\section*{Five orbitals in a cage of point charges}

A transition-metal ion in an oxide is modelled here as one electron in five d orbitals, surrounded by $N$ fixed point charges. We solve this model for a single charge and add up the result for an octahedron, a tetrahedron and a cube. We then compare it with the general multipole formula and evaluate it for Co$^{2+}$ on model sites of ZnO and MgO.

The nucleus is at the origin. Each charge is $-Ze$, with $Z>0$ and $e$ the elementary charge, and sits at $R\mathbf n_i$, where $\mathbf n_i$ is a unit vector. In SI units the potential energy of the electron is
\begin{equation}
V(\mathbf r)=\sum_{i=1}^{N}\frac{K}{|\mathbf r-R\mathbf n_i|},\qquad K=\frac{Ze^2}{4\pi\varepsilon_0}.
\label{eq:V}
\end{equation}
The five orbitals are degenerate in the free ion and share one radial function $f(r)$, normalised by $\int_0^\infty f^2r^2\,dr=1$. We diagonalise $V$ among these five, which is first-order degenerate perturbation theory. Mixing with other shells, electron transfer to the neighbours, spin--orbit coupling and vibrations are left out of the model.

Each real d orbital can be written with a symmetric, traceless $3\times3$ matrix $Q_\alpha$:
\begin{equation}
\psi_\alpha=\sqrt{\frac{15}{8\pi}}\,f(r)\,s_\alpha(\hat{\mathbf r}),\qquad
s_\alpha(\mathbf n)=\mathbf n\cdot Q_\alpha\mathbf n .
\label{eq:basis}
\end{equation}
The overlap of two such orbitals is $\mathrm{tr}(Q_\alpha Q_\beta)$. An orthonormal set is defined by
\begin{equation}
\begin{gathered}
s_{z^2}=\frac{2n_z^2-n_x^2-n_y^2}{\sqrt6},\qquad s_{x^2-y^2}=\frac{n_x^2-n_y^2}{\sqrt2},\\
s_{xy}=\sqrt2\,n_xn_y,\qquad s_{xz}=\sqrt2\,n_xn_z,\qquad s_{yz}=\sqrt2\,n_yn_z .
\end{gathered}
\label{eq:s}
\end{equation}
The first two orbitals form the set $\mathrm e$ and the last three the set $\mathrm t_2$. In a cage with a centre of inversion the labels become $\mathrm e_g$ and $\mathrm t_{2g}$. We define the splitting with a sign, $\Delta=E_{\mathrm e}-E_{\mathrm t}$, so that $\Delta>0$ means that the pair lies above the triple.

\section*{One charge: three levels}

Put a single charge on the $z$ axis, and let $\mu=\cos\theta$ with $\theta$ the polar angle. The Legendre expansion of the Coulomb potential is
\begin{equation}
\frac{1}{|\mathbf r-R\hat{\mathbf z}|}=\sum_{k=0}^{\infty}\frac{r_<^k}{r_>^{k+1}}P_k(\mu),
\label{eq:legendre}
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $R$. The radial function enters through the integrals
\begin{equation}
I_k=\int_0^\infty \frac{r_<^k}{r_>^{k+1}}\,f^2r^2\,dr .
\label{eq:Ik}
\end{equation}
If the electron is confined to $r<R$, then $I_k=\langle r^k\rangle/R^{k+1}$, with $\langle r^k\rangle$ the radial average.

This potential is symmetric about the $z$ axis. Its matrix is therefore diagonal, with entries that depend on the magnitude of the magnetic quantum number $m$. We call the three levels $\sigma$ ($m=0$, orbital $z^2$), $\pi$ ($|m|=1$, orbitals $xz$ and $yz$) and $\delta$ ($|m|=2$, orbitals $x^2-y^2$ and $xy$).

Averaged over the azimuth, their densities are proportional to $(3\mu^2-1)^2$, $\mu^2(1-\mu^2)$ and $(1-\mu^2)^2$. These are even polynomials of degree four, so by orthogonality $P_k$ averages to zero when $k$ is odd or exceeds four. Averaging $P_0$, $P_2$ and $P_4$ gives the three energies
\begin{equation}
\begin{aligned}
u_\sigma&=K\left(I_0+\tfrac27I_2+\tfrac27I_4\right),\\
u_\pi&=K\left(I_0+\tfrac17I_2-\tfrac4{21}I_4\right),\\
u_\delta&=K\left(I_0-\tfrac27I_2+\tfrac1{21}I_4\right).
\end{aligned}
\label{eq:u}
\end{equation}

\section*{One charge in any direction}

A charge in the direction $\mathbf n$ has the same three levels, with the orbitals referred to $\mathbf n$ as their axis. To resolve an orbital $Q$ into these, take rotated axes 1, 2, 3 with axis 3 along $\mathbf n$. By the trace rule for overlaps, the $\sigma$ amplitude is $\sqrt{3/2}\,Q_{33}$ and the two $\pi$ amplitudes are $\sqrt2\,Q_{13}$ and $\sqrt2\,Q_{23}$.

Now $Q_{33}=\mathbf n\cdot Q\mathbf n$ and $Q_{13}^2+Q_{23}^2=|Q\mathbf n|^2-Q_{33}^2$. With $p_{\alpha\beta}=(Q_\alpha\mathbf n)\cdot(Q_\beta\mathbf n)$, the projectors on the three levels are thus
\begin{equation}
\Pi^\sigma_{\alpha\beta}=\tfrac32s_\alpha s_\beta,\qquad
\Pi^\pi_{\alpha\beta}=2\left(p_{\alpha\beta}-s_\alpha s_\beta\right),\qquad
\Pi^\delta=\mathbf 1-\Pi^\sigma-\Pi^\pi ,
\end{equation}
where $s_\alpha=s_\alpha(\mathbf n)$. Multiplying each projector by its energy and adding gives the $5\times5$ matrix of one charge:
\begin{equation}
h_{\alpha\beta}(\mathbf n)=u_\delta\,\delta_{\alpha\beta}+2(u_\pi-u_\delta)\,p_{\alpha\beta}+\tfrac12\,G\,s_\alpha s_\beta,
\qquad G=3u_\sigma-4u_\pi+u_\delta .
\label{eq:h}
\end{equation}
When Eq.~\eqref{eq:u} is inserted into $G$, the coefficient of $I_0$ is $3-4+1=0$ and that of $I_2$ is $(6-4-2)/7=0$. The coefficient of $I_4$ is $(18+16+1)/21$, so
\begin{equation}
G=\tfrac53\,KI_4 .
\label{eq:G}
\end{equation}

\section*{Three cages in closed form}

The octahedron has six charges along $\pm\hat{\mathbf x}$, $\pm\hat{\mathbf y}$ and $\pm\hat{\mathbf z}$. The cube has eight, along $(\pm1,\pm1,\pm1)/\sqrt3$. The tetrahedron keeps the four cube corners for which the product of the three signs is positive.

For each of these cages $\sum_i\mathbf n_i\mathbf n_i^{\mathsf T}$ equals $N/3$ times the unit matrix. Hence $\sum_i p_{\alpha\beta}=(N/3)\,\mathrm{tr}(Q_\alpha Q_\beta)=(N/3)\,\delta_{\alpha\beta}$, and the sum of Eq.~\eqref{eq:h} over the cage is
\begin{equation}
H_{\alpha\beta}=E_0\,\delta_{\alpha\beta}+\frac G2\sum_{i=1}^N s_\alpha(\mathbf n_i)\,s_\beta(\mathbf n_i),
\qquad E_0=\frac N3\,(2u_\pi+u_\delta).
\label{eq:H}
\end{equation}
The first term shifts all five orbitals equally. The splitting is found by evaluating the five functions of Eq.~\eqref{eq:s} at the positions of the charges.

\textbf{Octahedron.} The three $\mathrm t_2$ functions vanish on the coordinate axes. On the $x$, $y$ and $z$ axes, $s_{z^2}$ takes the values $(-1,-1,2)/\sqrt6$ and $s_{x^2-y^2}$ the values $(1,-1,0)/\sqrt2$. With two charges per axis, each sum of squares is 2 and the cross sum is zero. The matrix is diagonal, with $E_{\mathrm e}=E_0+G$ and $E_{\mathrm t}=E_0$.

The octahedral splitting is written $10Dq$, which defines the energy $Dq$. The mean of the five levels is $\bar E=E_0+2G/5$, so
\begin{equation}
\Delta_{\mathrm{oct}}=10Dq=\tfrac53KI_4,\qquad
E_{\mathrm e}-\bar E=+6Dq,\qquad E_{\mathrm t}-\bar E=-4Dq .
\label{eq:oct}
\end{equation}
For an electron confined inside the cage this becomes
\begin{equation}
10Dq=\frac53\,\frac{Ze^2\langle r^4\rangle}{4\pi\varepsilon_0R^5}.
\label{eq:tenDq}
\end{equation}

\textbf{Tetrahedron.} On the body diagonals $n_x^2=n_y^2=n_z^2=1/3$, so now the two $\mathrm e$ functions vanish. Each $\mathrm t_2$ function equals $\pm\sqrt2/3$, and its sum of squares over four charges is $8/9$. Each cross sum has two positive and two negative terms of equal size and vanishes. The matrix is again diagonal, with $E_{\mathrm e}=E_0$ and $E_{\mathrm t}=E_0+4G/9$.

\textbf{Cube.} The cube consists of the tetrahedron and its inverted copy. Since $h(-\mathbf n)=h(\mathbf n)$, its matrix is twice that of the tetrahedron. At equal $R$, $Z$ and $f$ we therefore have
\begin{equation}
\Delta_{\mathrm{tet}}=-\tfrac49\,\Delta_{\mathrm{oct}},\qquad
\Delta_{\mathrm{cube}}=-\tfrac89\,\Delta_{\mathrm{oct}} .
\label{eq:rule}
\end{equation}

The minus sign arises because the octahedral charges lie on nodes of the $\mathrm t_2$ orbitals, whereas the tetrahedral charges lie on nodes of the $\mathrm e$ orbitals. The steps from Eq.~\eqref{eq:h} to Eq.~\eqref{eq:H} and the sums over the cages hold for arbitrary $u_\sigma$, $u_\pi$ and $u_\delta$. The ratios in Eq.~\eqref{eq:rule} therefore hold for any sum of identical neighbour potentials, each symmetric about its bond. They do not require the electron to stay inside the cage.

\section*{Comparison with the general statement}

Consider any shell of equal charges at distance $R$ that is invariant under the symmetry operations of the tetrahedron above. The three cages are special cases. Expand each term of Eq.~\eqref{eq:V} by Eq.~\eqref{eq:legendre} about its own axis. A product of two d functions contains spherical harmonics of orders 0, 2 and 4, so the other orders of $V$ have no matrix elements. This removes the term proportional to $xyz$ that a tetrahedron allows. Order 0 gives the mean energy $\bar E=NKI_0$.

The symmetry operations include the permutations of $x$, $y$, $z$ and the reversal of any two of their signs. An invariant quadratic form is then a multiple of $r^2$, so order 2 is absent. An invariant quartic form is a combination of $r^4$ and $x^4+y^4+z^4$. The combination with zero angular mean is proportional to
\begin{equation}
W=\frac{x^4+y^4+z^4}{r^4}-\frac35 .
\end{equation}
On the $z$ axis $W=2/5$, and matching to Eq.~\eqref{eq:legendre} there fixes the fourth-order potential:
\begin{equation}
V_4=\frac52\,K\Lambda\,\frac{r_<^4}{r_>^5}\,W,\qquad
\Lambda=\sum_{i=1}^NP_4(n_{iz}),\qquad P_4(\mu)=\frac{35\mu^4-30\mu^2+3}{8}.
\end{equation}
Because $W$ is even in each coordinate and symmetric under exchange of $x$ and $y$, it has no off-diagonal elements in our basis. Its angular average is $4/35$ in either $\mathrm e$ orbital and $-8/105$ in each $\mathrm t_2$ orbital. The difference is $4/21$, so the general statement reads
\begin{equation}
\Delta=\frac{10}{21}\,KI_4\,\Lambda,\qquad
E_{\mathrm e}-\bar E=\tfrac35\Delta,\qquad E_{\mathrm t}-\bar E=-\tfrac25\Delta .
\label{eq:general}
\end{equation}

The required values are $P_4(\pm1)=1$, $P_4(0)=3/8$ and $P_4(\pm1/\sqrt3)=-7/18$. They give $\Lambda=7/2$ for the octahedron, $-14/9$ for the tetrahedron and $-28/9$ for the cube. Equation~\eqref{eq:general} then yields $5/3$, $-20/27$ and $-40/27$ times $KI_4$, in agreement with Eqs.~\eqref{eq:oct} and \eqref{eq:rule}.

\section*{Numbers for a ZnO-like and an MgO-like site}

A cation in wurtzite ZnO has four oxygen neighbours, and a cation in rock-salt MgO has six. For ZnO we use the compiled room-temperature lattice constants $a=3.25$~\AA{} and $c=5.207$~\AA{} (listed in arXiv:1206.3780). We assume that the cage is a regular tetrahedron, that the cell has the volume given by these constants, and that cobalt does not displace its neighbours.

In a wurtzite lattice of regular tetrahedra, $a$ is the edge $\sqrt{8/3}\,R$ and $c$ is twice the height $4R/3$. Keeping $a^2c$ fixed gives
\begin{equation}
R_{\mathrm t}=\left(\frac{9a^2c}{64}\right)^{1/3}=1.978\ \text{\AA}.
\end{equation}
For the MgO-like octahedron we assume $R_{\mathrm o}=2.1$~\AA. On both sites we assume $Z=2$ and a radial function $f\propto r^2\exp(-r/b)$ with an assumed length $b=0.2$~\AA. The energies below rest on these assumptions and are those of the model.

With $X=2R/b$, Eq.~\eqref{eq:Ik} becomes
\begin{equation}
I_k=\frac{1}{360\,b}\left[\frac{\gamma(7+k,X)}{X^{k+1}}+X^k\,\Gamma(6-k,X)\right],
\label{eq:slater}
\end{equation}
where $\gamma$ and $\Gamma$ are the lower and upper incomplete gamma functions. The fourth moment is $\langle r^4\rangle=315\,b^4=0.504$~\AA$^4$. Part of this orbital lies outside the cage, so Eq.~\eqref{eq:tenDq} must be multiplied by
\begin{equation}
\eta=\frac{I_4R^5}{\langle r^4\rangle}=\frac{\gamma(11,X)+X^9\,\Gamma(2,X)}{10!}.
\end{equation}
This factor is $\eta_{\mathrm o}=0.9974$ at $R_{\mathrm o}$ and $\eta_{\mathrm t}=0.9946$ at $R_{\mathrm t}$. Both differ from unity by less than one per cent.

For a single charge at $R_{\mathrm o}$ we find $KI_2=1.741$~eV and $KI_4=0.354$~eV. Measured from $KI_0$, its $\sigma$, $\pi$ and $\delta$ levels lie at $0.599$, $0.181$ and $-0.481$~eV. The larger integral, $KI_2$, cancels in the combination $G$, which comes to $0.591$~eV. The cages then have the following levels, in eV.

\begin{center}
\begin{tabular}{llccc}
\hline
Cage & Distance & $\Delta$ & $E_{\mathrm e}-\bar E$ & $E_{\mathrm t}-\bar E$\\
\hline
Octahedron (MgO-like) & $R_{\mathrm o}$ & $0.591$ & $0.354$ & $-0.236$\\
Cube & $R_{\mathrm o}$ & $-0.525$ & $-0.315$ & $0.210$\\
Tetrahedron & $R_{\mathrm o}$ & $-0.263$ & $-0.158$ & $0.105$\\
Tetrahedron (ZnO-like) & $R_{\mathrm t}$ & $-0.354$ & $-0.212$ & $0.141$\\
\hline
\end{tabular}
\end{center}

The first three rows obey Eq.~\eqref{eq:rule}. The last row has a shorter bond, and the ratio between the two model sites is
\begin{equation}
\frac{\Delta_{\mathrm{tet}}(R_{\mathrm t})}{\Delta_{\mathrm{oct}}(R_{\mathrm o})}
=-\frac49\left(\frac{R_{\mathrm o}}{R_{\mathrm t}}\right)^5\frac{\eta_{\mathrm t}}{\eta_{\mathrm o}}=-0.598.
\end{equation}
A bond that is shorter by 5.8 per cent thus raises the magnitude of the ratio 35 per cent above $4/9$. The common charge $Z$ cancels from this ratio, and $b$ enters through $\eta_{\mathrm t}/\eta_{\mathrm o}$.

Compared with the octahedron at the same distance, the tetrahedron and the cube have splittings of opposite sign and $4/9$ and $8/9$ of the size, as the plot of $\Delta$ against $R$ for $Z=2$ and $b=0.2$~\AA{} shows. All three grow steeply in magnitude as the cage shrinks, which is why the small step from $R_{\mathrm o}$ to $R_{\mathrm t}$ matters. The $R^{-5}$ law of Eq.~\eqref{eq:tenDq}, drawn for the octahedron, is close to the full result at both distances and overestimates it in smaller cages, where more of the orbital lies outside.

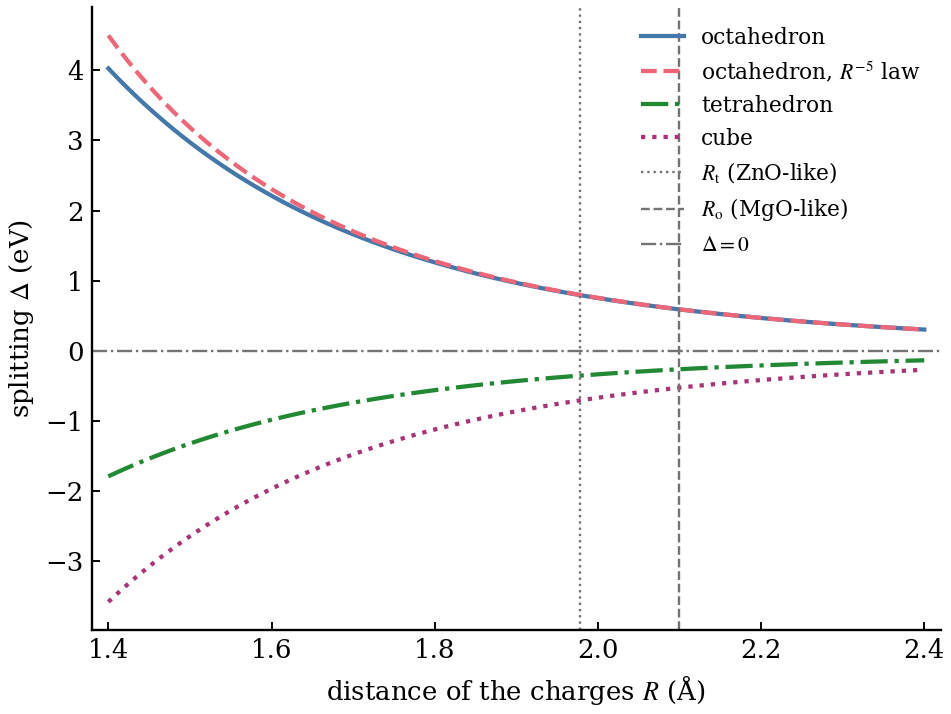

\section*{From one electron to Co$^{2+}$}

Co$^{2+}$ has seven d electrons. We place them in the same five orbitals, add their mutual Coulomb repulsion, and consider the quartet states, those of total spin $3/2$. For spin projection $3/2$, five spin-up electrons fill the five orbitals. They carry no orbital angular momentum and contribute a constant field energy.

The two spin-down electrons can be placed in ten ways. Their total $m$ takes the values $\pm3$ and $\pm2$ once each, and $\pm1$ and $0$ twice each. These states form one multiplet with orbital angular momentum $L=3$, called $^4F$, and one with $L=1$, called $^4P$. The repulsion is invariant under rotations and is therefore constant within each multiplet.

Let $\Phi_A$ be the determinant with the spin-down electrons in $z^2$ and $x^2-y^2$, and $\Phi_T$ the one with them in $z^2$ and $xy$. They carry the labels $^4A_2$ and $^4T_2$. Each combines $m=0$ with $m=\pm2$, so it has no component in $^4P$. Both are therefore eigenstates of the repulsion, with the same eigenvalue. Both are also eigenstates of the cage potential, because $H$ is diagonal in these orbitals. They differ by one electron in $\mathrm e$ instead of $\mathrm t_2$, so
\begin{equation}
E({}^4A_2)-E({}^4T_2)=\Delta ,
\end{equation}
whatever the strength of the repulsion.

On the MgO-like site $\Delta>0$, and $^4A_{2g}$ lies $0.591$~eV above $^4T_{2g}$. On the ZnO-like site the order is reversed. If $^4F$ lies below $^4P$, as Hund's rule states, $\Phi_A$ there minimises both the repulsion and the field energy and is the lowest quartet. The model's $^4A_2\to{}^4T_2$ excitation energy on that site is $|\Delta_{\mathrm{tet}}|=0.354$~eV, a wavenumber of $2852$~cm$^{-1}$.